# Low injection in the carrier-storage layer of a p-channel 4H-SiC IGBT

## Statement

An Al-doped, p-type storage layer lies between the n-type body and the lightly doped p-type drift region. It has ionised acceptor density $N_S$ and width $W_S$, and an electron current density of magnitude $J_n$ crosses it towards the body. With electron diffusion coefficient $D_n$ and elementary charge $q$, define

$$
n_0=\frac{J_nW_S}{qD_n},\qquad \lambda=\frac{n_0}{N_S}.
$$

If the storage layer is at low injection, the plasma density in the drift region next to it is

$$
c_0=\sqrt{N_Sn_0}=\sqrt{\frac{J_nN_SW_S}{qD_n}} .
$$

Without the low-injection assumption, the density $c$ is larger, and to first order in $\lambda$

$$
\boxed{\;c=c_0\left(1+\frac{\lambda}{4}\right)=c_0\left(1+\frac{c_0^2}{4N_S^2}\right)\;}
$$

The second form follows from $c_0^2/N_S^2=\lambda$. The condition $c_0<N_S$ is therefore the same as $\lambda<1$.

For an n-type storage layer in an n-channel device, exchange electrons and holes: $J_n$ and $D_n$ become $J_p$ and $D_p$.

## Premises and conventions

The coordinate $x$ runs from the body-side edge of the neutral storage layer, $x=0$, to the drift interface, $x=W_S$. Electrons move towards $-x$, so their conventional current points towards $+x$ and $J_n$ is positive. The following premises hold throughout:

- The column under the body is one-dimensional and in steady state. It carries no hole current, and there is no recombination in the storage layer.
- The carriers obey Boltzmann statistics and the Einstein relation. $D_n$, $N_S$ and the intrinsic density are constant.
- The body junction collects electrons, so $n(0)=0$.
- Both quasi-Fermi levels are flat across the drift interface.
- The drift doping is set to zero in the neutrality condition of the plasma, so $n=p=c$ there.

## Where low injection enters

Flat quasi-Fermi levels make the product $np$ equal on both sides of the drift interface. With $n_1=n(W_S)$ on the storage side,

$$
c^2=n_1p_1 .
$$

Low injection is then used twice.

1. **In the hole density.** Neutrality gives $p_1=N_S+n_1$, which is replaced by $N_S$.
2. **In the transport.** The electron current is taken as pure diffusion, which gives a linear profile and $n_1=n_0$.

Together these replacements give $c_0^2=N_Sn_0$. Dropping the assumption requires both to be corrected.

## Derivation of the correction

**Field and current.** Zero hole current means that hole drift balances hole diffusion. With thermal voltage $V_T$, the field is

$$
E=V_T\,\frac{1}{p}\frac{dp}{dx}.
$$

Inserting it into the electron current gives

$$
J_n=qD_n\left(\frac{dn}{dx}+\frac{n}{p}\frac{dp}{dx}\right)
=\frac{qD_n}{p}\frac{d(np)}{dx}.
$$

Multiply by $p$ and integrate over the layer. Since $J_n$ is constant and $np$ vanishes at $x=0$,

$$
c^2=\frac{J_n}{qD_n}\int_0^{W_S}p\,dx .
$$

The plasma density thus depends on the total hole content of the storage layer. Low injection counts $N_SW_S$ and omits the holes that neutralise the injected electrons.

**First order.** With $p=N_S+n$, the current equation becomes

$$
\frac{N_S+2n}{N_S+n}\,\frac{dn}{dx}=\frac{n_0}{W_S}.
$$

The first factor lies between 1 and 2, so $n\le n_0x/W_S\le\lambda N_S$. The factor is therefore $1+O(\lambda)$, and the leading profile is $n=n_0x/W_S$. Its integral is $n_0W_S/2$, so

$$
c^2=N_Sn_0\left[1+\frac{\lambda}{2}+O(\lambda^2)\right].
$$

Taking the square root gives the boxed result.

**The two contributions.** The additional holes at the interface raise $c^2$ by the relative amount $\lambda$. The field helps to carry the electrons towards the body, which lowers $n_1$ and hence $c^2$ by the relative amount $\lambda/2$. Correcting the hole density while keeping $n_1=n_0$ would give $c=c_0(1+\lambda/2)$, twice the proper first correction.

## Full relation and next term

Let $u=n_1/N_S$. Integrating the equation for $n$ from $x=0$ to $x=W_S$ gives

$$
2u-\ln(1+u)=\lambda,\qquad c=N_S\sqrt{u(1+u)} .
$$

The left side of the first equation is zero at $u=0$ and rises without bound, so each positive $\lambda$ has one positive root $u$. Expansion in $\lambda$ yields

$$
u=\lambda-\frac{\lambda^2}{2}+\frac{5\lambda^3}{6}+O(\lambda^4),
$$

$$
u(1+u)=\lambda+\frac{\lambda^2}{2}-\frac{\lambda^3}{6}+O(\lambda^4).
$$

Dividing by $\lambda$ and taking the square root,

$$
\frac{c}{c_0}=1+\frac{\lambda}{4}-\frac{11\lambda^2}{96}+O(\lambda^3).
$$

The first correction reproduces the slope at $\lambda=0$; the next term reduces the increase.

The first correction runs above the full increase and the expansion with the next term runs below it, and both gaps widen as $\lambda$ grows towards 1. The curves show $c/c_0-1$ against $\lambda$, the only parameter on which it depends. At $\lambda=1$, where $c_0$ reaches $N_S$, the full increase is 19.1 %, against 25 % from the first correction.

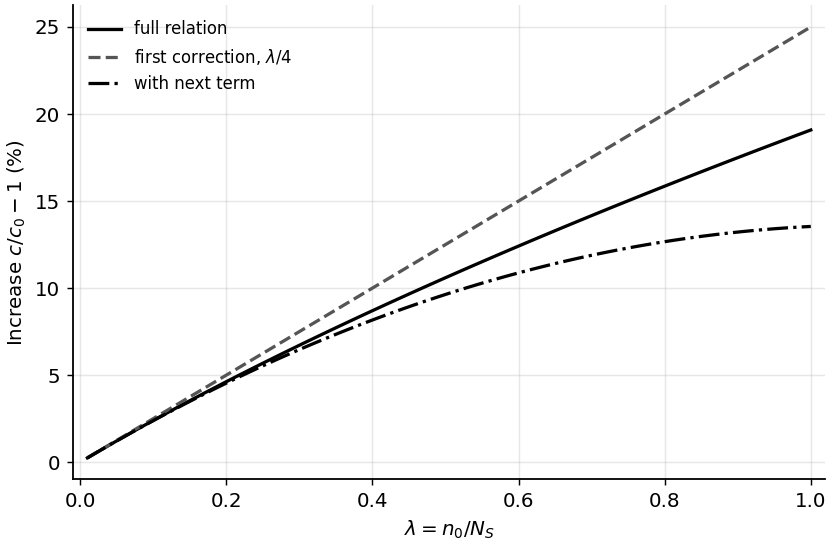

## Size in a model p-channel device

Take an assumed electron current density of 100 A/cm², an assumed storage width of 1000 nm and an assumed electron diffusion coefficient of 10 cm²/s. These give

$$
n_0=\frac{J_nW_S}{qD_n},
$$

with the value 6.24 × 10¹⁵ cm⁻³. The table uses three assumed ionised acceptor densities. Its last column comes from the root of the full relation.

| $N_S$ (cm⁻³) | $\lambda$ | $c_0$ (cm⁻³) | First correction, $\lambda/4$ (%) | Full increase, $c/c_0-1$ (%) |
|---:|---:|---:|---:|---:|
| 2 × 10¹⁶ | 0.312 | 1.12 × 10¹⁶ | 7.80 | 6.96 |
| 5 × 10¹⁶ | 0.125 | 1.77 × 10¹⁶ | 3.12 | 2.96 |
| 10¹⁷ | 0.0624 | 2.50 × 10¹⁶ | 1.56 | 1.52 |

For the middle row, the first correction moves the plasma density from 1.767 × 10¹⁶ cm⁻³ to 1.822 × 10¹⁶ cm⁻³. The full relation gives 1.819 × 10¹⁶ cm⁻³. In all three rows the first correction exceeds the full increase.

At fixed $n_0$, heavier storage doping raises $c_0$ as $\sqrt{N_S}$ and reduces the relative first correction as $1/N_S$. To keep that correction below a tolerance $\varepsilon$, the doping must satisfy

$$
N_S>\frac{n_0}{4\varepsilon},
\qquad\text{or equivalently}\qquad
\frac{c_0}{N_S}<2\sqrt{\varepsilon}.
$$

For a tolerance of 2 %, the model layer needs an ionised acceptor density above 7.80 × 10¹⁶ cm⁻³.